**Fluted critical point of a TO doublet in a zinc blende model: square roots on both sides of ω_TO**

**1. Premises and conventions**

I write λ = ω² and give frequencies as wavenumbers. G(λ) is the density of modes in λ per primitive cell of volume v, so each branch integrates to 1:

G(λ) = v/(8π³) Σ ∫ d³q δ(λ − ω²(q)), summed over branches.

I write q = q n with |n| = 1. My premises are:

(a) Inside a ball q < Q around Γ, each branch considered has ω² = λc + q² f(n).
(b) The rest of the zone and the other branches contribute a smooth function of λ at λc.
(c) The electric field of the optical modes is electrostatic, without retardation.
(d) The phonons are harmonic.

**2. The radial integral**

Let s = λ − λc. For a direction with s/f > 0, the delta function is satisfied at q₀ = √(s/f), where the derivative of q²f has magnitude 2q₀|f|. Therefore

∫ q² dq δ(s − q²f) = q₀/(2|f|) = √|s| / (2|f|^(3/2)),

provided q₀ < Q, which means |f| > |s|/Q². Each branch then gives

G_Q(s) = v√|s|/(16π³) ∫ |f|^(−3/2) dΩ, over sf > 0 and |f| > |s|/Q².

If f has one sign and no zero, the cutoff drops out for small |s|, and the square root stands on one side of λc.

**3. When f changes sign**

Let w(x) = ∫ dΩ δ(x − f(n)) be the distribution of f over the sphere. I assume that it has a Taylor series w₀ + w₁x + … around x = 0. The angular integral without a cutoff then diverges, and I define its finite part as

A₊ = lim(ε→0) [ ∫_{f>ε} f^(−3/2) dΩ − 2w₀/√ε ],

with A₋ defined in the same way from |f| over f < −ε. Integrating the Taylor series term by term, I find on either side

G_Q(s) = v/(16π³) [ A± √|s| + Σ_k w_k s^k Q^(1−2k)/(1/2 − k) ].

For s < 0 the factor (−1)^k from w(−|x|) turns |s|^k into s^k. The sum is therefore the same power series on both sides and belongs to the smooth background. What remains is

G_sing = v√|s|/(16π³) · A₊ for s > 0, and v√|s|/(16π³) · A₋ for s < 0.

A finite part can be negative. As a check I take the ordinary saddle f = n_x² + n_y² − n_z² = 1 − 2u², with u = n_z. The antiderivatives are u/√(1−2u²) for f > 0 and −u/√(2u²−1) for f < 0. They give A₊ = 0 and A₋ = −4π, so this analytic saddle has its square root on one side.

**4. Directional dispersion of the TO doublet**

For the three optical modes of a zinc blende crystal I take the model matrix

D = ω_TO² 1 + (ω_LO² − ω_TO²) n nᵀ + q² K(n),
K_ii = b₁ + b₂n_i², K_ij = b₃n_in_j for i ≠ j.

With a = b₁, g = b₂ − b₃ and N = diag(n_x², n_y², n_z²), this is K = a 1 + gN + b₃ n nᵀ. The LO mode is separated from the doublet by a nonzero gap at Γ, and its coupling to the doublet is of order q². That coupling shifts the doublet at order q⁴, so to order q² I project K on the plane perpendicular to n. The b₃ term vanishes there, leaving

f = a + gμ,

where μ is an eigenvalue of N restricted to that plane.

An eigenvector e in the plane obeys (N − μ)e = ξn and n·e = 0. With x_i = n_i² this requires Σ x_i/(x_i − μ) = 0. Clearing denominators, with Σx_i = 1, I get

μ² − 2pμ + 3r = 0, p = x₁x₂ + x₂x₃ + x₃x₁, r = x₁x₂x₃.

Directions with a vanishing denominator follow by continuity. The two roots are

M = p + √(p² − 3r), m = p − √(p² − 3r).

Along [100] both are 0, along [111] both are 1/3, and along [110] they are 1/2 and 0. For g ≠ 0 the square root keeps q²f from being a quadratic form in q. This is the non-analytic, fluted critical point.

**5. Solid angle in terms of M and m**

In one octant dΩ = dn_x dn_y/n_z = dx₁dx₂/(4√r). The Jacobians are

|∂(p,r)/∂(x₁,x₂)| = |(x₁−x₂)(x₂−x₃)(x₃−x₁)| = Δ,
|∂(p,r)/∂(m,M)| = (M − m)/6.

The x_i are the roots of x³ − x² + px − r, so Δ² is its discriminant. Inserting p = (m+M)/2 and r = mM/3 gives

Δ² = (m₁ − m)(M − 3m + 6m²)/12, m₁ = 3M(1 − 2M).

Eight octants with six orderings of the x_i give 48 equal sectors. Together they yield

dΩ = 12 (M − m) dm dM / √[ M m (m₁ − m)(M − 3m + 6m²) ].

The allowed region is 0 < m < M with a positive radicand. There the cubic has three distinct real roots, and they are positive because the cubic is negative for x ≤ 0. Let m∓ = (3 ∓ √(9 − 24M))/12 be the zeros of the last factor. The intervals are:

• 0 < M < 3/8: 0 < m < m₋.
• 1/3 < M < 3/8: additionally m₊ < m < m₁.
• 3/8 < M < 1/2: 0 < m < m₁.

They follow from signs. For M < 1/3 the last factor at m = M is −2M(1 − 3M) < 0, while m₁ > M. For 1/3 < M < 3/8 the last factor at m = m₁ is 8M(3M − 1)³ > 0, and m₁ > 1/4, so m₁ lies above m₊. For M > 3/8 the last factor has no real zero, and m₁ > 0 requires M < 1/2.

Let W(M) be the integral of this density over m. In the third interval I set m = m₁ sin²φ, which gives

W(M) = 24 ∫₀^{π/2} (M − m) / √[ M(M − 3m + 6m²) ] dφ.

The last factor is at least M − 3/8 > 0, so W is smooth there. The same sine substitution between the respective end points handles the other two intervals.

**6. Both coefficients for a sign-changing doublet**

Take a < 0 < g and κ = −a/g with 3/8 < κ < 1/2. The upper branch f = g(M − κ) changes sign. The lower branch f = g(m − κ) is negative everywhere, since m ≤ p ≤ 1/3.

Scaling out g, I write A± = B±/g^(3/2). Near κ I integrate by parts. The boundary term at |M − κ| = ε tends to 2W(κ)/√ε, which the finite part removes. With M = κ + u² and W(1/2) = 12π this gives

B₊ = 4 ∫₀^{√(1/2−κ)} W′(κ + u²) du − 24π/√(1/2 − κ).

Below λc, I integrate by parts between c = (κ + 3/8)/2 and κ, with M = κ − u². The upper branch contributes

B₋,up = ∫₀^c W(M)(κ − M)^(−3/2) dM − 2W(c)/√(κ − c) − 4 ∫₀^{√(κ−c)} W′(κ − u²) du,

and the lower branch contributes the convergent integral

B₋,low = ∫ (κ − m)^(−3/2) dΩ.

Thus B₋ = B₋,up + B₋,low, and the doublet has

G_sing = v√|ω² − ω_TO²| B± / (16π³ g^(3/2)),

with B₊ above and B₋ below ω_TO.

**7. Numerical illustration: a model with the zone-center frequencies of GaP**

The compiled values for GaP listed by Han (2011) are ω_TO = 366 cm⁻¹ and ω_LO = 402 cm⁻¹, so the doublet is separated from the LO mode. For the model I assume a = −11000 cm⁻² Å², g = 25000 cm⁻² Å² and v = 40 Å³. The coefficients below are therefore those of the model.

The ratio is κ = 0.44, inside the interval of section 6. Along [100] the doublet bends down with coefficient a. Along [110] its upper branch bends up with a + g/2 = 1500 cm⁻² Å².

On the way from [001] through [111] to [110], the upper branch becomes positive only near [110], while the lower branch stays negative throughout; the two meet at [001] and [111]. The curves show the coefficient f = a + gμ of q² against the angle from [001], with a = −11000 cm⁻² Å² and g = 25000 cm⁻² Å² held fixed.

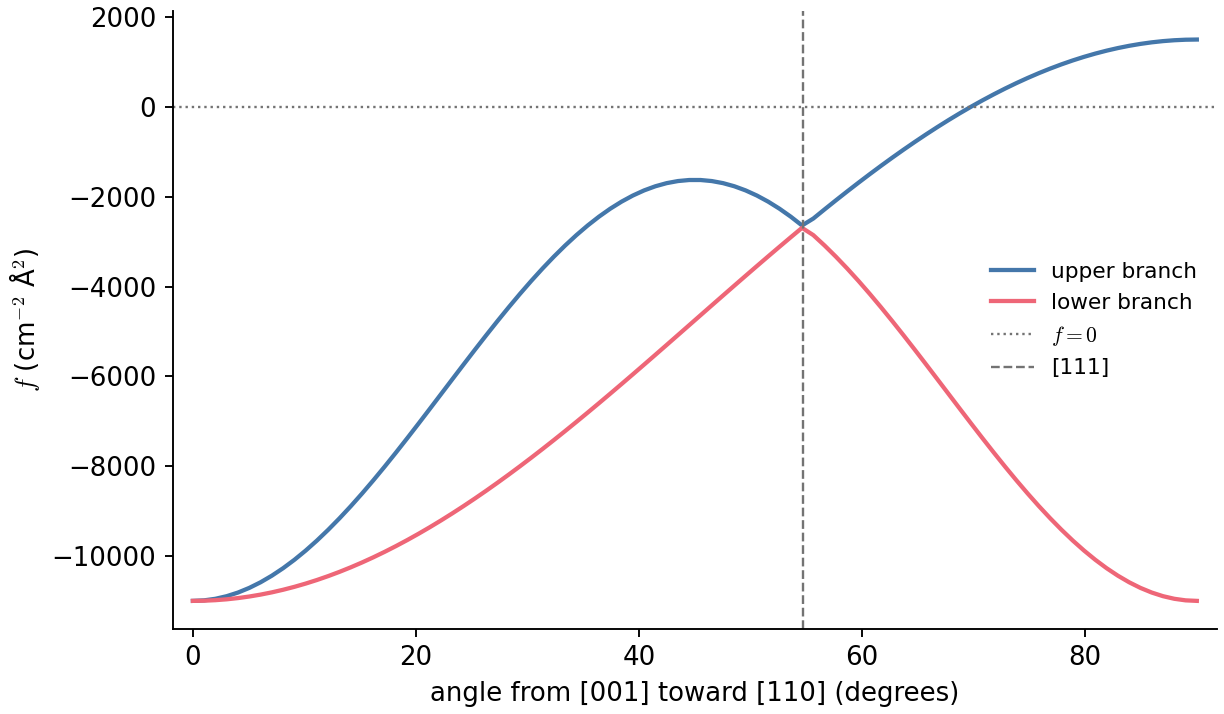

The integrals give

B₊ = −389,
B₋,up = −120, B₋,low = 66.9, B₋ = −52.8.

Both totals are negative. For small |s| a square root outweighs the linear change of the smooth background, so the density has a cusp-shaped local maximum at ω_TO. The square root is steeper on the upper side, by a factor |B₊/B₋| = 7.36.

For the density per wavenumber I use g_sing(ω) = 2ω G_sing(ω²). At a distance of 0.1 cm⁻¹ from ω_TO it is

above: −0.0497 modes per cell per cm⁻¹,
below: −0.00675 modes per cell per cm⁻¹.

These are changes relative to the smooth background, and they show the square root on both sides of the TO frequency of the model.